In the Hückel model of C$_{60}$, with one radial p orbital per atom, let $b_5$ be the coupling along pentagon edges and $b_6$ that along bonds shared by two hexagons. When $b_6\gg b_5$, the molecule is a set of weakly coupled double bonds, and its HOMO–LUMO gap approaches $2(b_6-b_5)$. How large must the ratio $T=b_6/b_5$ be for this formula to serve?

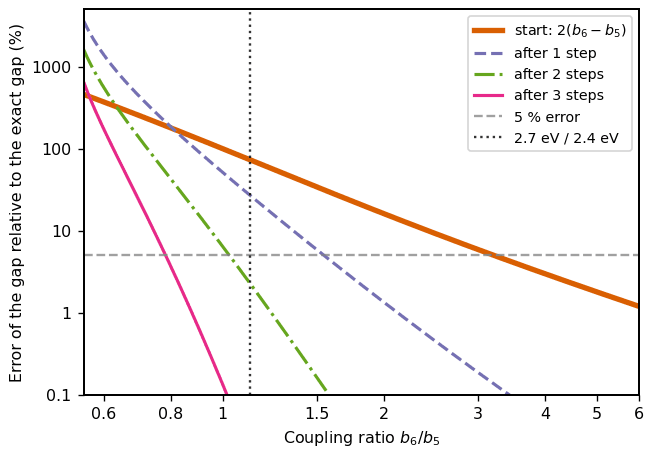

For a tolerance of 5 %, follow the thick orange line to the grey dashed one: the formula is good enough above $T\approx3.2$. What it omits is the mixing of bonding orbitals with antibonding orbitals on neighbouring double bonds, which pushes the frontier levels apart. One Newton step on the quadratic equation of each frontier level, starting from $\pm(b_6-b_5)$, supplies the leading part of this repulsion:

$$\frac{\text{gap}}{b_5}\approx 2(T-1)+\frac{1}{2T-1}+\frac{0.382}{2T+0.618}.$$

At $T=3.2$ the two fractions add 0.24 to 4.40, which is indeed about 5 % of the total. The corrected formula, the blue dashed curve, extends the 5 % range down to $T\approx1.55$.

The dotted line marks the model parameters $b_6=2.7$ eV and $b_5=2.4$ eV, outside both ranges. Here the simple formula gives only 0.6 eV. Read its fractional error $\epsilon$ from the orange line; since the formula falls short, $0.6\ \text{eV}/(1-\epsilon)$ recovers the exact model gap, about 2.2 eV. This is a difference of orbital energies, not a predicted excitation energy. The number of Newton steps needed for 5 % accuracy can be read along the same dotted line.

Further left, the blue dashed curve rises above the orange one. From that crossing down to the edge of the plot, a single step makes the estimate worse. The term $1/(2T-1)$ shows why: it diverges at $T=1/2$, just beyond the left edge, where the Newton tangent for the HOMO becomes horizontal.